COHERENCY ENERGY AND THE HABIT PLANE: NOTES IN THE MARGIN

The lines commented on

A coherent particle fills a region of an unbounded crystal. Its elastic energy is

E = ½ ∫ d³k/(2π)³ B(n) |θ(k)|², with n = k/|k|,
B(n) = σ⁰:ε⁰ − n·σ⁰·Ω(n)·σ⁰·n, with (Ω⁻¹)_ik = C_ijkl n_j n_l.

At fixed volume V the energy has the greatest lower bound ½ B_min V. It is approached by ever thinner plates whose normal minimises B. The bound is zero if and only if ε⁰ is a symmetrised dyad, ε⁰ = ½(a⊗n + n⊗a) for some vector a and unit vector n.

1. Beside "θ", "ε⁰" and "σ⁰"

The shape function θ(r) is 1 inside the particle and 0 outside, so ∫θ² d³r = V. The stress-free strain ε⁰ is the uniform strain that the particle would take if it were cut out, measured from the matrix lattice. The stress σ⁰ = C:ε⁰ belongs to that strain. Repeated indices are summed. The transform is θ(k) = ∫ θ(r) exp(−ik·r) d³r, which gives Parseval's relation V = ∫ d³k/(2π)³ |θ(k)|².

Strains are small, both phases have the same positive definite stiffness C, and the displacement u is continuous across the interface. With ε the symmetric gradient of u, the energy is

E = ½ ∫ (ε − ε⁰θ):C:(ε − ε⁰θ) d³r.

Write K(n) = Ω⁻¹(n). For any vector a ≠ 0, a·K·a is the value of e:C:e for e = ½(a⊗n + n⊗a), which is not zero. Hence K is positive definite, and Ω exists and is continuous in n.

FIRST ROUTE: MINIMISE THE ENERGY, WAVE BY WAVE

2. Beside "the displacement is eliminated"

Write each Fourier component of the displacement as u(k) = −i a(k) θ(k)/|k|, where a(k) is an unknown, possibly complex, vector. Where θ(k) = 0, the best u(k) is zero, since the energy there is a non-negative quadratic form in u(k). The gradient multiplies u(k) by ik, so the strain component is

ε(k) = ½(a⊗n + n⊗a) θ(k).

By Parseval's relation the energy splits into separate waves. Each carries ½|θ(k)|² times

a*·K·a − 2 Re(a*·t) + σ⁰:ε⁰, with t = σ⁰·n.

The first term is the strain energy of the dyad, the second its coupling to the stress-free strain, and the third the energy at u = 0.

3. Beside "hence B(n)"

Completing the square gives

(a − Ωt)*·K·(a − Ωt) + σ⁰:ε⁰ − t·Ω·t.

The first term is non-negative and vanishes at a = Ωt. What remains is B(n), and the sum over waves is the stated integral.

The chosen waves must form a real displacement. Reversing n reverses a = Ω(n)·σ⁰·n, so u(−k) is the complex conjugate of u(k), as a real field requires. The single point k = 0 has no weight in the integral. Near it |u(k)|² grows as 1/|k|², which is integrable in three dimensions.

4. Beside "the minimum is a thin plate"

Two steps are needed: a bound, and shapes that approach it.

The bound follows from B(n) ≥ B_min and Parseval's relation: E ≥ ½ B_min V.

For the approach, put the z axis along a minimising normal and flatten any bounded shape f:

θ(r) = f(x/L, y/L, z/T).

With q = (Lk_x, Lk_y, Tk_z) and F the transform of f, the energy becomes

E = ½ L²T ∫ d³q/(2π)³ B(n) |F(q)|², with n parallel to (q₁T/L, q₂T/L, q₃).

As T/L → 0, n tends to +z or −z for every q with q₃ ≠ 0. B is continuous, is the same for n and −n, and lies between 0 and σ⁰:ε⁰. Dominated convergence therefore gives E/V → ½ B_min. The outline of the plate drops out.

5. Beside "zero if ε⁰ is a symmetrised dyad"

By note 3, B(n) is the least value of e:C:e over all e = ½(a⊗n + n⊗a) − ε⁰. Since C is positive definite, that value is zero if and only if some a makes e = 0. This proves both directions of the statement.

A pure dilatation ε⁰ = η1 with η ≠ 0 fails the condition. A symmetrised dyad sends any vector perpendicular to both a and n to zero, while η1 sends no non-zero vector to zero. A dilatational particle therefore has B_min > 0.

SECOND ROUTE: SOLVE FOR EQUILIBRIUM, LAYER BY LAYER

6. Beside "the particle is a superposition of layers"

This route works in real space with force balance. Let A(n,p) be the integral of θ over the plane n·r = p. For a sharp particle it is the area of the cut. Primes denote derivatives with respect to p, and ∮dn runs over the whole unit sphere. Radon's inversion formula in three dimensions reads

θ(r) = −(1/8π²) ∮ dn A″(n, n·r).

It follows from ∮ dn δ(n·(r − r′)) = 2π/|r − r′|. Multiplying by θ(r′) and integrating turns the left side into ∮A dn. The Laplacian then turns A into A″ and the right side into −8π²θ(r).

To keep A″ an ordinary function, θ is first smoothed within a bounded region. The smoothing may be removed at the end. The energy is a non-negative quadratic form in θ, bounded by its value at u = 0, which is ½ σ⁰:ε⁰ ∫θ² d³r. It is therefore continuous when θ converges in the mean square.

7. Beside "each layer is a one-dimensional problem"

Take one direction n and a stress-free strain ε⁰g(p) that varies along p = n·r. Try u = a w(p) with w′ = g. The stress is s(n) g(p), where

s(n) = C:[½(a⊗n + n⊗a) − ε⁰].

Force balance requires s·n g′(p) = 0, hence s·n = 0. This reads K·a = σ⁰·n, so a = Ω·σ⁰·n. Contracting the stress with ε⁰ gives

s:ε⁰ = n·σ⁰·Ω·σ⁰·n − σ⁰:ε⁰ = −B(n).

Thus B(n) measures the stress that a layer keeps after its faces have become free of traction. Let e denote the bracket in s. Since s·n = 0, the dyad does no work against s, and B = s:e = e:C:e. This again vanishes if and only if ε⁰ equals the dyad.

8. Beside "the layers add up"

The equations are linear, so the layers of note 6 may be added:

u(r) = −(1/8π²) ∮ dn a(n) A′(n, n·r),
σ(r) = −(1/8π²) ∮ dn s(n) A″(n, n·r).

Far from the particle, the integrands differ from zero in a belt of directions nearly perpendicular to r, whose width falls as 1/r. Expand across the belt. Because ∫A′dp = 0, u falls at least as fast as 1/r². Because ∫A″dp = ∫pA″dp = 0, σ falls at least as fast as 1/r³. The work of σ on u over a distant sphere therefore tends to zero. Two solutions with this decay would differ by a field of zero energy, so the stress is unique.

9. Beside "the energy is half the work against the misfit"

The vanishing surface work and force balance give ∫σ:ε d³r = 0. Hence

E = −½ ∫ θ σ:ε⁰ d³r.

Insert σ from note 8, use s:ε⁰ = −B, and collect the points of each plane, which turns θ into A. One integration by parts in p yields

E = ½ (1/8π²) ∮ dn B(n) ∫ (A′)² dp.

To recover the k-form, note that θ(kn) is the one-dimensional transform of A(n,p). Therefore ∫(A′)²dp = (1/π) ∫₀^∞ k²|θ(kn)|² dk. Since k² dk dn = d³k, the prefactor becomes ½/(8π³) = ½/(2π)³, as stated.

10. Beside "flat shapes win", without Fourier integrals

The inversion formula also gives V = (1/8π²) ∮dn ∫(A′)²dp. With note 9 this yields E ≥ ½ B_min V.

To approach the bound, take a spheroid with semi-axes a, a, c and c along a minimising normal. Let z be the cosine of the angle between n and that axis, and h² = a²(1 − z²) + c²z². A plane at distance |p| < h cuts the area A = (3/4)(V/h)(1 − p²/h²), so ∫(A′)²dp = (3/2)(V²/h³). The energy becomes

E = (V/2) ∮ (dn/4π) B(n) a²c/h³.

With β = c/a, the weight of all directions with |z| < z₀ is βz₀/√(1 − z₀² + β²z₀²). For any z₀ < 1 this tends to zero as β → 0. The weight gathers at the axis, and E/V → ½ B_min.

WHAT EACH ROUTE ASSUMES

11. Premises common to both

Both routes take small strains, linear elasticity, one positive definite stiffness for particle and matrix, one uniform ε⁰, a continuous displacement and an unbounded body without applied load. Interface energy is left out. Scaling a shape by any factor leaves E/V unchanged, so this energy by itself selects no particle size.

12. Premises of the first route

Equilibrium is identified with the least energy, which the convexity of the energy permits. Admissible strains are square integrable, so that Parseval's relation applies. The behaviour of u far away is not put in separately.

13. Premises of the second route

Equilibrium enters as force balance, and no minimum is sought. The route uses Radon inversion in its three-dimensional form, a particle of bounded extent, and the decay at large distance derived in note 8. It delivers the stress field along with the energy.

APPLICATION: γ′ IN NI-AL

14. Beside "cubic crystals choose cube planes"

The model gives γ′ and matrix the stiffness of nickel at room temperature as compiled by D. N. Blaschke: C₁₁ = 248.1 GPa, C₁₂ = 154.9 GPa and C₄₄ = 124.2 GPa. The misfit is a pure dilatation ε⁰ = η1, with an assumed η of 0.5 percent. Then σ⁰ = (C₁₁ + 2C₁₂)η1, and

B(n) = (C₁₁ + 2C₁₂) η² [3 − (C₁₁ + 2C₁₂) n·Ω·n].

Referred to the cube axes, K is the diagonal matrix with entries C₄₄ + Δn_i² plus (C₁₂ + C₄₄) n⊗n, where Δ = C₁₁ − C₁₂ − 2C₄₄. Put

I₂ = n₁²n₂² + n₂²n₃² + n₃²n₁², I₃ = n₁²n₂²n₃², m = C₁₁ − C₁₂.

Cofactors give

n·Ω·n = (C₄₄² + 2C₄₄ΔI₂ + 3Δ²I₃)/det K,
det K = C₁₁C₄₄² + C₄₄Δ(C₁₁ + C₁₂)I₂ + Δ²(C₁₁ + 2C₁₂ + C₄₄)I₃.

Along [100] n·Ω·n is 1/C₁₁. Subtraction leaves

1/C₁₁ − n·Ω·n = −Δ [C₄₄m(I₂ − 9I₃) + 2(C₄₄ + m)²I₃]/(C₁₁ det K).

Since n₁² + n₂² + n₃² = 1, the Cauchy inequality gives I₂ ≥ 9I₃. The bracket is therefore non-negative, and it vanishes on the cube axes alone. The sign of Δ decides: for Δ < 0, B is least along ⟨100⟩. The nickel values give Δ = −155 GPa, so the habit plane of the model is a cube plane.

15. Beside "energy B_min V/2"

Along [100],

½B_min = η² (C₁₁ + 2C₁₂)(C₁₁ − C₁₂)/C₁₁ = 5.24 J/cm³.

Along [110] and [111], n is an eigenvector of K, with eigenvalues (C₁₁ + C₁₂ + 2C₄₄)/2 and (C₁₁ + 2C₁₂ + 4C₄₄)/3. Hence B[110]/B[100] = 1.71 and B[111]/B[100] = 1.88. These ratios do not depend on the assumed misfit.

The spheroid formula of note 10, with its short axis along [001], gives the energy in units of ½ B_min V:

c/a = 1: 1.48
c/a = 1/4: 1.30
c/a = 1/8: 1.18

The energy falls towards 1 along this sequence. In this model no bounded particle reaches 1. The transform of a bounded shape is analytic, so it differs from zero for almost every k, while B exceeds B_min off the cube axes.

16. Beside "the cuboids line up"

Alignment concerns an array. Let θ now vary smoothly between 0 and 1 in a periodic body, with stress-free strain ε⁰θ:

θ = ½ + 2α[cos(q m₁·r) + cos(q m₂·r) + cos(q m₃·r)], with 0 < 6α ≤ ½.

The unit vectors m₁, m₂, m₃ are mutually perpendicular, and the maxima of θ form a simple cubic array along them. The mean strain is free, so it relaxes to the mean of ε⁰θ and the k = 0 term costs nothing. Each remaining wave is minimised as in note 3. Six waves of amplitude α give an energy per volume of

α² [B(m₁) + B(m₂) + B(m₃)].

For Δ < 0 every term is least on a cube axis, and the three axes are mutually perpendicular. All three terms can thus be least together, and the γ′-rich regions line up along ⟨100⟩. Turning the array by π/4 about [001] replaces two of the terms by B[110] and multiplies the energy by 1.48.

17. Beside "the same for wiring metal"

Consider a coherent dilatational particle in an aluminium wiring line, with the line modelled as an unbounded single crystal. The room-temperature values compiled by Blaschke are C₁₁ = 106.75 GPa, C₁₂ = 60.41 GPa and C₄₄ = 28.34 GPa. They give Δ = −10.3 GPa, again negative, so the plates again lie on cube planes. The ratio B[111]/B[100] is 1.15, smaller than for nickel: between these two orientations the relative energy difference is smaller in aluminium.

B(n)/B[100] is plotted against the angle between n and [001], as n turns from [001] through [111] to [110], with the stiffnesses of nickel and aluminium given above; the misfit cancels. Both curves are lowest at the cube axis and highest at [111], and the curve for aluminium is much the flatter.

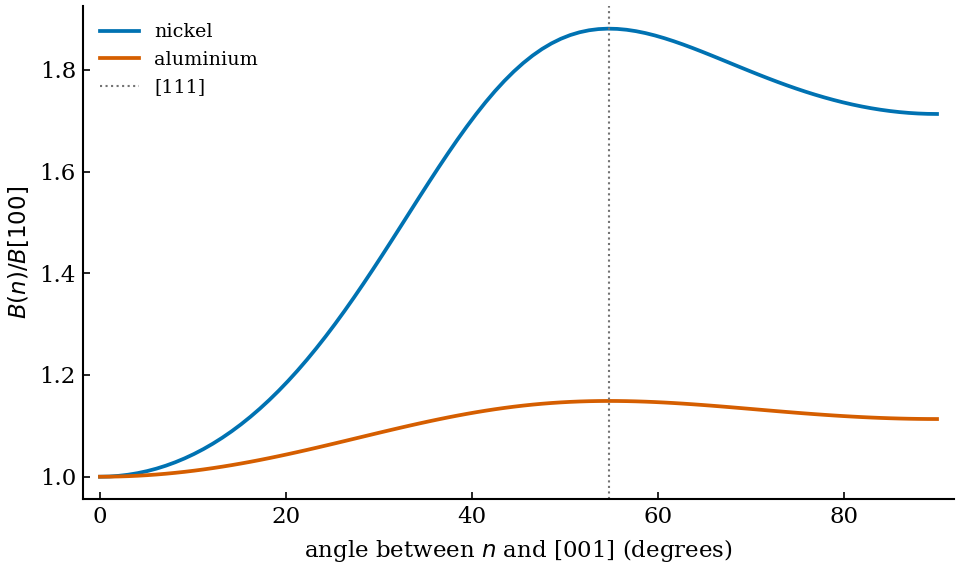

18. Beside "why the factor ½": a sphere without either route

Let C be isotropic, with bulk modulus κ and shear modulus μ, and let a sphere of radius 1 carry the misfit η. The radial displacement is Ur inside and U/r² outside. Continuity of the radial stress gives 3κ(U − η) = −4μU, so U = 3κη/(3κ + 4μ). The stored energy is 6πκ(U − η)² inside plus 8πμU² outside, together 8πμηU.

In the isotropic case Δ = 0, so B is the same for all n, and 2μ = C₁₁ − C₁₂, 3κ = C₁₁ + 2C₁₂. With V = 4π/3, ½BV equals the same expression, which confirms the factor ½.